Appendix. Cluster size and momentum contrast in a random binary chain

Question. A chain with sites A (fraction c) and B has level splitting W and band energy ε(k) = −2t cos k, with t > 0 and unit lattice spacing. Site levels are independent, and their mean is the zero of energy. A periodic cluster of Nc = 4 sites yields the contrast A(z) = Σ(0,z) − Σ(π,z). How does its error respond when Nc, t, c or the cluster boundary is changed, one at a time?

The result used

Each cluster momentum K = 2πn/Nc is the centre of a cell of width 2π/Nc, in which Σ(k) = Σ(K). With N lattice momenta, the coarse-grained function is

G(K) = (Nc/N) Σ_q 1/[z − ε(K+q) − Σ(K)].

The disorder average over a cluster with bare propagator g(K) = [1/G(K) + Σ(K)]⁻¹ must return G(K). For large |z|,

g(K) = 1/z − 2ts cos K/z² + O(z⁻³), s = (Nc/π) sin(π/Nc).

Transformed to sites, the neighbour element is b/z², with b = −ts for Nc = 4 or 8. For Nc = 2 both bonds join the same pair, so b = −2ts.

The level deviations have zero mean and variance v = c(1−c)W². An irreducible term between neighbours 0 and 1 needs two visits to each site and three crossings. The lowest sequence is 0 → 1 → 0 → 1, which gives Σ₀₁ = v²b³/z⁶. Longer odd separations need more steps, and even ones cancel in A.

Write A = −a/z⁶ to leading order. The infinite chain has b = −t and a = 4t³v². The relative error δ = a(Nc)/a − 1 is therefore

Nc = 1: δ = −1 (CPA, no momentum dependence)
Nc = 2: δ = 4s³ − 1
Nc = 4, 8: δ = s³ − 1.

The last form holds for every larger even Nc and tends to −π²/(2Nc²).

Prediction by reasoning

1. Nc from 4 to 8: coarse graining weakens the bond less. The error stays negative and shrinks by roughly the factor 4 of the asymptotic law.
2. Nc from 4 to 2: s falls, but the doubled bond opposes this, so the sign needs the calculation.
3. t doubled at fixed z: a and its absolute error grow by 2³ = 8, while δ stays fixed.
4. c from 0.5 to 0.1: v falls, so the absolute error shrinks as v², while δ stays fixed.
5. Open cluster, with self-energy averaged over translations: inner bonds keep b = −t, but one bond in Nc is cut. Hence δ = −1/Nc.

Calculation

The starting point, Nc = 4 and c = 0.5, has δ = −27.0 % and an absolute error in a of −0.0676 t³W⁴, where t is the original hopping.

1. For Nc = 8, δ = −7.46 %. The error shrinks by a factor of 3.62, somewhat below 4.
2. For Nc = 2, δ = +3.20 %. The sign reverses. This small value comes from the doubled bond offsetting the reduced s, and the error is larger in magnitude at Nc = 4.
3. Doubling t changes the absolute error to −0.540 t³W⁴.
4. At c = 0.1 the absolute error is −0.00876 t³W⁴, which is 0.130 of its starting value.
5. The open cluster has δ = −1/4 at Nc = 4, slightly smaller in magnitude than the periodic one. At Nc = 8 it has −1/8, and the periodic cluster is closer to the infinite chain.

For this leading large-|z| contrast, the periodic error thus falls as 1/Nc² and the open-cluster error as 1/Nc.

Changes 1, 2 and 5, of cluster size and boundary, are plotted as the relative error δ at even Nc, which is the same for all t and c; the lines continue s³ − 1 and −1/Nc between the points. At Nc = 2 the doubled bond lifts the periodic point from s³ − 1 to just above zero. At Nc = 4 the open cluster is slightly closer to the infinite chain, and from Nc = 6 on the periodic one is.

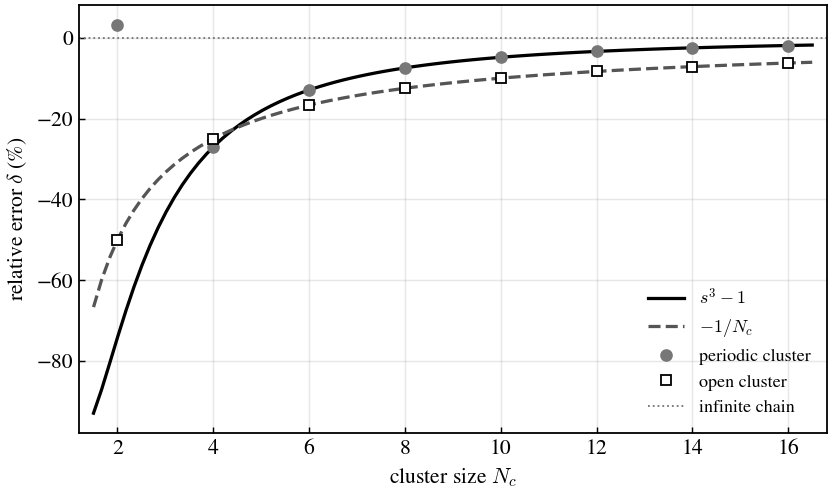

